## Dissociation of ammonia in a GaN growth reactor

**Lecturer:** Here is the problem. A GaN growth reactor is fed with pure ammonia at total pressure $P$ = 1 bar and temperature $T$ = 1300 K. The reaction is

$$\mathrm{NH_3}\rightleftharpoons\tfrac12\,\mathrm{N_2}+\tfrac32\,\mathrm{H_2}.$$

Treat the gas as an ideal mixture of these three species at fixed $T$ and $P$, leaving the gallium supply and the nitrogen taken up by the solid out of the material balance. The standard state of each species is the pure ideal gas at $p^\circ$ = 1 bar. For the reaction as written, at this temperature, take the assumed values $\Delta H^\circ$ = 55 kJ/mol and $\Delta S^\circ$ = 115 J/(mol K). The numerical results belong to this model.

(a) Find the equilibrium dissociated fraction and the partial pressures.

(b) Find the nitrogen potential at a surface equilibrated with NH₃ and H₂, first for the equilibrium gas, then for a gas whose dissociation is stopped at the fraction $\alpha_1$ = 0.2. In the second case assume that N₂ does not exchange with the surface.

**Student:** If a fraction $\alpha$ dissociates, isn't the ammonia pressure simply $(1-\alpha)P$?

**Lecturer:** The total amount changes too. One mole of feed becomes $1-\alpha$ moles of NH₃, $\alpha/2$ of N₂ and $3\alpha/2$ of H₂, which add to $1+\alpha$. Hence

$$p_{\mathrm{NH_3}}=\frac{1-\alpha}{1+\alpha}P,\qquad p_{\mathrm{N_2}}=\frac{\alpha P}{2(1+\alpha)},\qquad p_{\mathrm{H_2}}=\frac{3\alpha P}{2(1+\alpha)}.$$

Each species has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, with $R$ the gas constant. The Gibbs energy $G$ per mole of feed therefore has the slope

$$\frac{dG}{d\alpha}=\tfrac12\mu_{\mathrm{N_2}}+\tfrac32\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}=RT\ln\frac{Q}{K},$$

where $K=\exp(-\Delta G^\circ/RT)$, $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, and

$$Q=\frac{(p_{\mathrm{N_2}}/p^\circ)^{1/2}(p_{\mathrm{H_2}}/p^\circ)^{3/2}}{p_{\mathrm{NH_3}}/p^\circ}.$$

**Student:** With those half powers I don't see a closed form coming.

**Lecturer:** Both product pressures contain the factor $\alpha/(1+\alpha)$, so the powers combine to $\alpha^2/(1+\alpha)^2$. The numerical factor is $(1/2)^{1/2}(3/2)^{3/2}=3\sqrt3/4$, and dividing by the ammonia pressure leaves the denominator $(1-\alpha)(1+\alpha)$:

$$Q=\frac{3\sqrt3}{4}\,\frac{\alpha^2}{1-\alpha^2}\,\frac{P}{p^\circ}.$$

Setting $Q=K$ gives $1/\alpha^2=1+x$, with $x=(3\sqrt3/4)P/(Kp^\circ)$. The positive root is

$$\boxed{\alpha_{\mathrm{eq}}=\left[1+\frac{3\sqrt3}{4}\,\frac{P}{Kp^\circ}\right]^{-1/2}}$$

**Student:** A zero slope could be a maximum.

**Lecturer:** The derivative of $\alpha^2/(1-\alpha^2)$ is $2\alpha/(1-\alpha^2)^2$, positive for $0<\alpha<1$. So $Q$ rises steadily from zero to infinity, and the slope of $G$ changes sign once, from negative to positive. The root is the single minimum.

**Student:** Then I get $\Delta G^\circ$ = −94.5 kJ/mol and $RT$ = 10.81 kJ/mol, so $K$ = 6270. The pressure units cancel, leaving $x$ = 2.07 × 10⁻⁴ and $\alpha_{\mathrm{eq}}$ = 0.999896. Why not call that one?

**Lecturer:** Because the ammonia pressure would become zero, and part (b) needs its logarithm. Substitute $\alpha_{\mathrm{eq}}=1/\sqrt{1+x}$ instead:

$$p_{\mathrm{NH_3}}=P\,\frac{\sqrt{1+x}-1}{\sqrt{1+x}+1}=\frac{Px}{\left(1+\sqrt{1+x}\right)^2}.$$

For $x\ll1$ this tends to $Px/4=3\sqrt3\,P^2/(16Kp^\circ)$, quadratic in the total pressure. The full expressions give $p_{\mathrm{NH_3}}$ = 5.18 Pa, $p_{\mathrm{N_2}}$ = 0.24999 bar and $p_{\mathrm{H_2}}$ = 0.74996 bar. That answers (a).

**Student:** There are no nitrogen atoms in our gas. What does a nitrogen potential mean?

**Lecturer:** It is the chemical potential of nitrogen at the surface, per mole of atoms. Equilibrium of $\mathrm{NH_3}\rightleftharpoons\mathrm{N(surface)}+\tfrac32\mathrm{H_2}$ fixes it as $\mu_{\mathrm N}=\mu_{\mathrm{NH_3}}-\tfrac32\mu_{\mathrm{H_2}}$. Our expression for the slope of $G$ turns this into

$$\mu_{\mathrm N}=\tfrac12\mu_{\mathrm{N_2}}+RT\ln\frac KQ.$$

Measure it from standard nitrogen, and define an equivalent N₂ fugacity $f$ by

$$\Delta\mu_{\mathrm N}=\mu_{\mathrm N}-\tfrac12\mu^\circ_{\mathrm{N_2}}=\tfrac12RT\ln\frac{f}{p^\circ}.$$

Comparing the two equations gives

$$f=p_{\mathrm{N_2}}\left(\frac KQ\right)^2.$$

**Student:** At equilibrium that is just $p_{\mathrm{N_2}}$, which is below $P/4$. I get $\Delta\mu_{\mathrm N}$ = −7.49 kJ/mol. So ammonia offers less than equilibrium with pure nitrogen at the same total pressure?

**Lecturer:** Equilibrated ammonia does, because hydrogen dilutes the nitrogen. Now stop the dissociation at $\alpha_1$. Then $p_{\mathrm{N_2}}$ = 0.0833 bar and $Q$ = 0.0541, so $f$ = 1.12 × 10⁹ bar and $\Delta\mu_{\mathrm N}$ = 113 kJ/mol.

**Student:** That fugacity can't exist in a reactor at 1 bar.

**Lecturer:** It expresses a chemical potential; the partial pressures still add to $P$. It can exceed $p_{\mathrm{N_2}}$ because we assumed that the surface does not exchange with N₂. If that exchange were also at equilibrium, we would have $f=p_{\mathrm{N_2}}$ and hence $Q=K$.

The nitrogen potential $\Delta\mu_{\mathrm N}$ is plotted here against the undissociated fraction $1-\alpha$ at 1300 K and 1 bar, for our surface equilibrated with NH₃ and H₂ and for one equilibrated only with the N₂ of the same gas. The gap between the curves is $RT\ln(K/Q)$. Read from right to left: as the ammonia dissociates, our surface's potential falls from 113 kJ/mol at $\alpha_1$ to −7.49 kJ/mol at equilibrium, where the curves cross and only a fraction 1.04 × 10⁻⁴ of the feed is left.

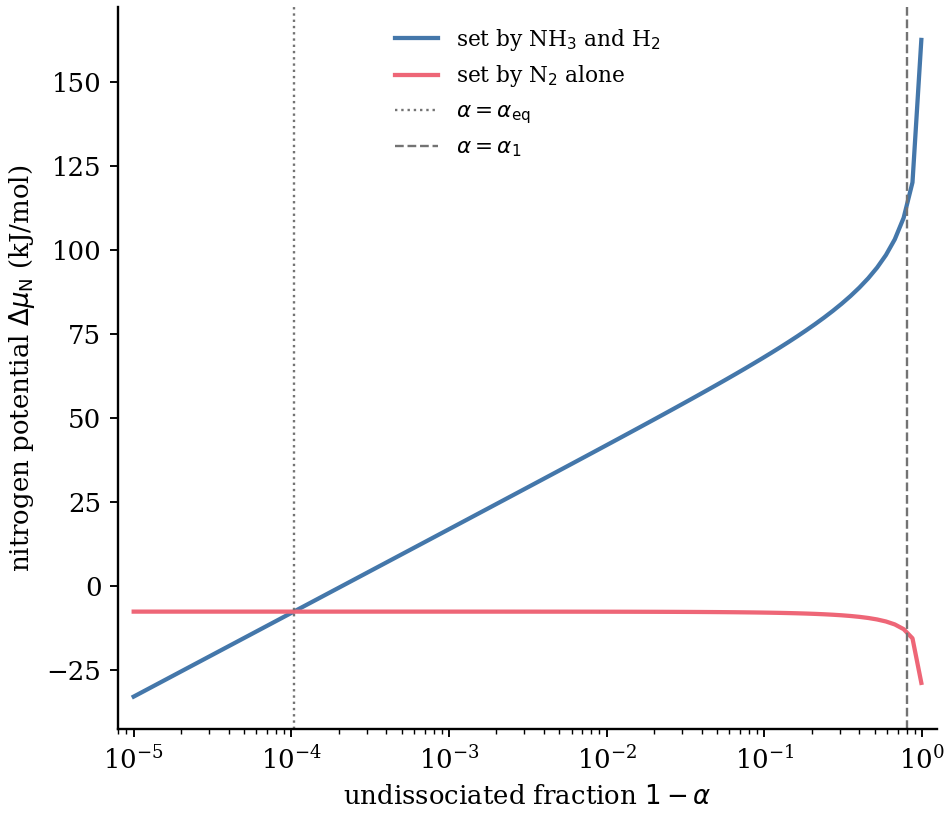

**Student:** And what does the difference do for the crystal?

**Lecturer:** For $\mathrm{Ga}+\mathrm{N(surface)}\to\mathrm{GaN}$ the reaction Gibbs energy is $\mu_{\mathrm{GaN}}-\mu_{\mathrm{Ga}}-\mu_{\mathrm N}$. At the same $\mu_{\mathrm{GaN}}$ and $\mu_{\mathrm{Ga}}$, the partly dissociated gas of our model therefore makes it lower by 120 kJ per mole of GaN than the equilibrium gas does.